# Curvature-dependent sputter yield at normal incidence

## Problem

Ar$^+$ ions of energy 1000 eV strike a model amorphous Si target along $-z$. The surface is $z=h(\mathbf r)$ with $\mathbf r=(x,y)$, and the solid lies below it. Each ion deposits energy in a Gaussian ellipsoid centred a depth $a$ below its entry point, with standard deviations $A$ along the beam and $B$ across it. Derive the local yield of a gently curved surface in two ways, and find the coefficient of $\nabla^2h$ in its equation of motion.

Data for the model:

| Quantity | Value | Status |
|---|---|---|
| depth $a$ | 2.0 nm | assumed |
| width $A$ | 1.0 nm | assumed |
| width $B$ | 0.8 nm | assumed |
| flat-surface yield $Y_0$ | 0.9 atoms per ion | assumed |
| atomic density $N$ | 5 × 10²² cm⁻³ | assumed |
| ion flux $J$ | 10¹⁴ cm⁻² s⁻¹ | given |

## Conventions and model

The flux $J$ is uniform and is counted per unit area perpendicular to the beam, so $J\,d^2r'$ ions per unit time enter above the horizontal element $d^2r'$. An ion entering at $(\mathbf r',h(\mathbf r'))$ produces at the surface point $(\mathbf r,h(\mathbf r))$ the energy density

$$
F(\mathbf r,\mathbf r')=\frac{\varepsilon}{AB^2(2\pi)^{3/2}}
\exp\left[-\frac{1}{2}\frac{\big(a+h(\mathbf r)-h(\mathbf r')\big)^2}{A^2}-\frac{|\mathbf r-\mathbf r'|^2}{2B^2}\right].
$$

Here $\varepsilon$ normalises the Gaussian over all space. The number of atoms removed per unit surface area is $\Lambda F$, with $\Lambda$ constant.

The **local yield** $Y(\mathbf r)$ is the number of atoms removed per unit horizontal area and time at $\mathbf r$, divided by $J$. It counts atoms where they leave, whichever ion removed them. The ratio of surface area to horizontal area is $\sqrt{1+|\nabla h|^2}$, which is unity to first order in $h$. Both derivations work to first order in $h$ and keep terms with up to two derivatives.

For a flat surface, integration over $\mathbf r'$ gives

$$
Y_0=\frac{\Lambda\varepsilon}{\sqrt{2\pi}\,A}\,e^{-(a/A)^2/2} .
$$

Let $G(\mathbf s)=e^{-s^2/(2B^2)}/(2\pi B^2)$ be the normalised lateral Gaussian, and let $\langle\cdot\rangle$ be the average over it. Then $\langle s_i\rangle=0$, $\langle s_is_j\rangle=B^2\delta_{ij}$, and all odd moments vanish.

## Derivation 1: stay at one surface point and add up the ions

Fix $\mathbf r$ and put $\mathbf r'=\mathbf r+\mathbf s$. The entry point is higher than the observed point by

$$
\delta=h(\mathbf r+\mathbf s)-h(\mathbf r)=s_i\partial_ih+\frac{s_is_j}{2}\,\partial_i\partial_jh+\dots
$$

The vertical distance from the centre of the ellipsoid to the observed point is $a-\delta$. Dividing by the flat-surface yield gives

$$
\frac{Y}{Y_0}=\left\langle \exp\left[-\frac{1}{2}\frac{(a-\delta)^2-a^2}{A^2}\right]\right\rangle
=\left\langle \exp\left[\frac{a\delta}{A^2}-\frac{1}{2}\frac{\delta^2}{A^2}\right]\right\rangle .
$$

To first order in $h$ this is $1+a\langle\delta\rangle/A^2$. The slope term averages to zero, and the curvature term gives

$$
\langle\delta\rangle=\tfrac12B^2\delta_{ij}\,\partial_i\partial_jh=\tfrac12B^2\nabla^2h .
$$

Hence

$$
\boxed{\,Y=Y_0\left[1+\frac{a}{2}\frac{B^2}{A^2}\nabla^2h\right]\,}
$$

At the bottom of a trough with $\nabla^2h>0$, the neighbouring ions enter higher up. Their ellipsoids are therefore centred closer to the trough bottom, and the yield there rises.

## Derivation 2: stay with one ion and take moments of its crater

Now fix the entry point $\mathbf r'$ and put $\mathbf r=\mathbf r'+\mathbf s$. To first order in $h$, the ion removes per unit horizontal area

$$
k(\mathbf s;\mathbf r')=Y_0\,G(\mathbf s)\left[1-\frac{a}{A^2}\left(s_i\partial_ih+\frac{s_is_j}{2}\,\partial_i\partial_jh+\dots\right)\right],
$$

with the derivatives of $h$ taken at $\mathbf r'$.

**From craters to local yield.** Let $\varphi$ be a smooth test function that vanishes outside a bounded region. Counting all removed atoms with weight $\varphi$ gives

$$
\int\varphi\,Y\,d^2r=\int d^2r'\int d^2s\;\varphi(\mathbf r'+\mathbf s)\,k(\mathbf s;\mathbf r').
$$

Expand $\varphi$ about $\mathbf r'$ and integrate by parts. Since $\varphi$ is arbitrary,

$$
Y=M^{(0)}-\partial_iM^{(1)}_i+\tfrac12\partial_i\partial_jM^{(2)}_{ij}-\dots,
$$

where $M^{(0)}=\int k\,d^2s$, $M^{(1)}_i=\int s_ik\,d^2s$ and $M^{(2)}_{ij}=\int s_is_jk\,d^2s$.

**Moments.** The Gaussian averages give

$$
M^{(0)}=Y_0\left[1-\frac{a}{2}\frac{B^2}{A^2}\nabla^2h\right],\qquad
M^{(1)}_i=-Y_0\frac{aB^2}{A^2}\,\partial_ih .
$$

The second moment is the constant $Y_0B^2\delta_{ij}$ plus terms with two derivatives of $h$. The two outer derivatives remove the constant and turn the rest into fourth-derivative terms. The third moment starts with $\partial_ih$ and has three outer derivatives, so it too begins at fourth order. Higher moments have at least four outer derivatives. All these terms are beyond the order kept.

**Sum.**

$$
\frac{Y}{Y_0}=1-\frac{a}{2}\frac{B^2}{A^2}\nabla^2h+\frac{aB^2}{A^2}\nabla^2h
=1+\frac{a}{2}\frac{B^2}{A^2}\nabla^2h ,
$$

in agreement with Derivation 1.

The two contributions have opposite signs. An ion that lands at a trough bottom removes fewer atoms in total, as $M^{(0)}$ shows. But $M^{(1)}$ points downhill, so ions landing on the flanks shift their removal towards the trough. This second contribution is twice as large as the first, and the trough erodes faster.

## Equation of motion

Removing one atom removes the volume $1/N$, so $\partial_th=-(J/N)Y$. Therefore

$$
\frac{\partial h}{\partial t}=-\frac{JY_0}{N}+\nu\nabla^2h,\qquad
\boxed{\,\nu=-\frac{JY_0}{N}\,\frac{a}{2}\frac{B^2}{A^2}\,}
$$

The coefficient $\nu$ is the effective surface tension in the kinetic sense, with the dimension of area per time. A positive $\nu$ would smooth the surface. Here $\nu<0$, and a ripple $h=u\cos qx$ about the receding mean plane grows at the rate $|\nu|q^2$.

**Check with a ripple.** Keeping every derivative of $h=u\cos qx$, but still only first order in $u$, gives

$$
\frac{Y}{Y_0}-1=-\frac{a}{A^2}\left(1-e^{-q^2B^2/2}\right)u\cos qx .
$$

For $qB\to0$ the right side tends to $-\dfrac{a}{2}\dfrac{B^2}{A^2}q^2u\cos qx$, which is the boxed curvature term.

## Numbers for the model

1. **Calibration.** If $\varepsilon$ is assumed equal to the ion energy, the flat-surface formula gives $\Lambda=$ 0.0167 nm/eV. At fixed $Y_0$, neither $\Lambda$ nor $\varepsilon$ enters the curvature coefficient.

2. **Curvature coefficient.** $(a/2)(B/A)^2=$ 0.640 nm.

3. **Bowl.** For $h=r^2/(2R)$ with $R=$ 50 nm, $\nabla^2h=1/R+1/R$ at the bottom. The result gives $Y/Y_0=$ 1.0256. Numerical integration of the unexpanded exponential gives 1.0261.

4. **Surface tension.** $\nu=$ −0.0115 nm²/s.

5. **Ripple.** For a wavelength of 100 nm, the growth rate is $|\nu|q^2=$ 4.55 × 10⁻⁵ s⁻¹. The amplitude grows by a factor $e$ over the fluence $J/(|\nu|q^2)=$ 2.20 × 10¹⁸ cm⁻². The rate that keeps every derivative is 0.99937 times this long-wave rate.

Wavelength $2\pi/q$ is varied in the plot of the ripple's growth rate to first order in $u$, with $a=$ 2.0 nm, $A=$ 1.0 nm, $B=$ 0.8 nm and the tabulated $Y_0$, $N$ and $J$ held fixed. The two rates merge at long wavelengths. Towards short wavelengths $|\nu|q^2$ keeps rising, while the rate that keeps every derivative levels off.

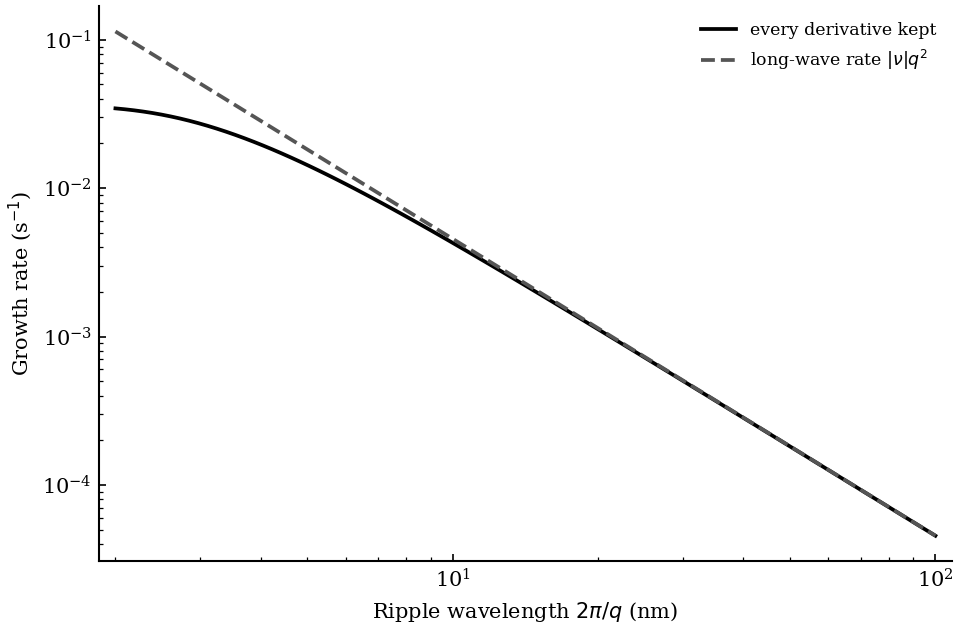

## What each route assumes

**Both routes** assume normal incidence, uniform flux, a single-valued $h$, and an ellipsoid whose shape and depth below the entry point do not depend on the surface shape. Removal is proportional to the energy density at the surface. Redeposition, relaxation and displacement of atoms that stay in the solid are left out.

**Derivation 1** assumes that $h$ is well described by its second-order Taylor polynomial over lateral distances of order $B$ around the observed point. Dropping the higher powers of $\delta$ requires $a|\delta|\ll A^2$ and $\delta^2\ll A^2$ there. It uses no derivative of the yield.

**Derivation 2** assumes the same small height differences around every entry point that contributes. It also assumes that the crater moments vary smoothly with position, so that they can be integrated by parts, and that $h$ varies over lengths much greater than $B$, so that the moment series can be cut after two derivatives.